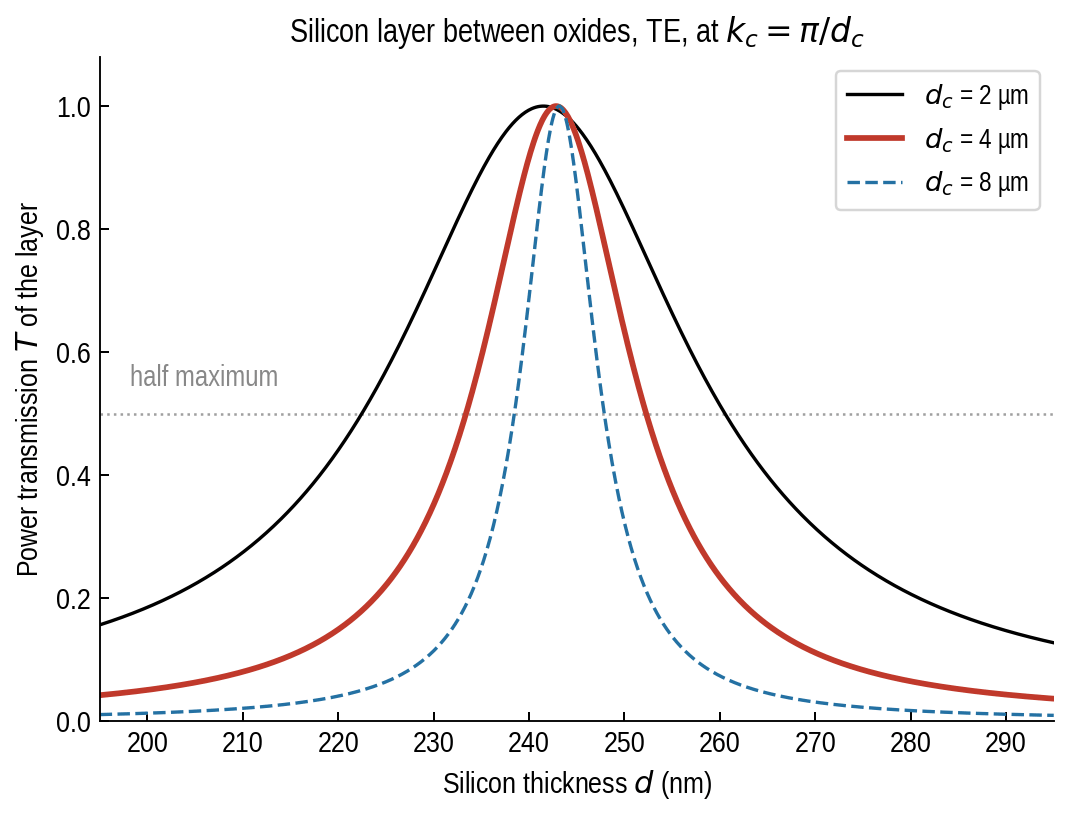

**Need.** TE light at 1550 nm in an oxide core must pass through a silicon layer into the oxide below. The layer has to transmit at least 80 % at each encounter, with its thickness controlled to ±3 nm. Fibre coupling favours a thick core. Choose the largest whole-micrometre core thickness $d_c$ that leaves at least 0.5 nm of thickness tolerance in reserve.

**Scaling.** Read the full width $W_4$ of the red curve along the dotted line, then compare the black and blue widths with it. Each doubling of $d_c$ very nearly halves the width:

$$W \approx \frac{4k_c}{k_1^2}\propto\frac{1}{d_c}$$

Here $k_c=\pi/d_c$ and $k_1$ are the transverse wavenumbers in oxide and silicon. The index contrast almost fixes $k_1$, so the peak hardly moves. A thicker core sends light onto the layer at a more grazing angle. Both silicon faces then reflect more strongly, and the resonance sharpens.

**From half maximum to 80 %.** Near its peak each curve is close to a Lorentzian,

$$T\approx\frac{1}{1+(2\Delta d/W)^2},$$

where $\Delta d$ is the thickness error. Thus $T=0.8$ at $\Delta d=W/4$, which the red curve confirms at the 0.8 level.

**Choice.** A tolerance of ±3 nm requires $W\ge 12$ nm. With $W=4W_4/d_c$ ($d_c$ in µm), your reading of $W_4$ puts the limit slightly above 6 µm. A 6 µm core therefore meets the 80 % requirement, but with only 0.1–0.2 nm to spare.

Take **$d_c=5$ µm**, with the silicon centred at **243 nm**. The allowed error is about ±3.8 nm, a margin of 0.8 nm. At the ±3 nm limits, $T\approx0.86$.

**Scope.** These values are for a lossless layer between unlimited oxides, with $k_c$ held fixed. They specify the layer; the efficiency of a complete coupler needs a calculation of the full stack.